# Placing the surface barrier by counting charge

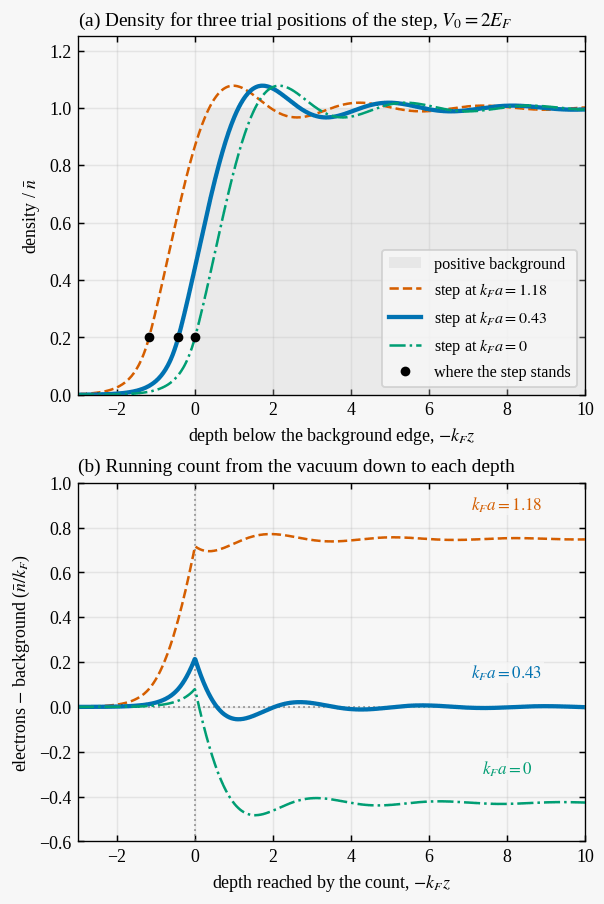

Model a metal as independent electrons in a uniform positive background of density $\bar n$, held in by a potential step of height $V_0$, twice the Fermi energy $E_F$. The step stands a distance $a$ outside the background edge. What fixes $a$?

Start with the three curves in panel (a). They are one profile, slid sideways: the electrons follow the step, while the grey background stays put.

Panel (b) adds up the resulting charge imbalance, starting in the vacuum. Follow each curve to the right until its ripples fade. The level it approaches is the surface's net electron excess.

Now link the panels. Moving the step outward by $\Delta a$ makes room for $\bar n\,\Delta a$ more electrons per unit area. In the units of panel (b), with $k_F$ the Fermi wavenumber, the final level therefore rises by exactly $k_F\Delta a$. One wrong trial is enough: read the green curve's final level, reverse its sign, and you have the neutral $k_Fa$. The orange curve's level, subtracted from 1.18, gives the same position.

Finally, look at the blue curve where it crosses the background edge. Its peak there is charge spilled outside, repaid deeper in. A neutral surface still carries a dipole layer.

Neutrality sets the step's position; its height and sharp shape remain assumptions of the model.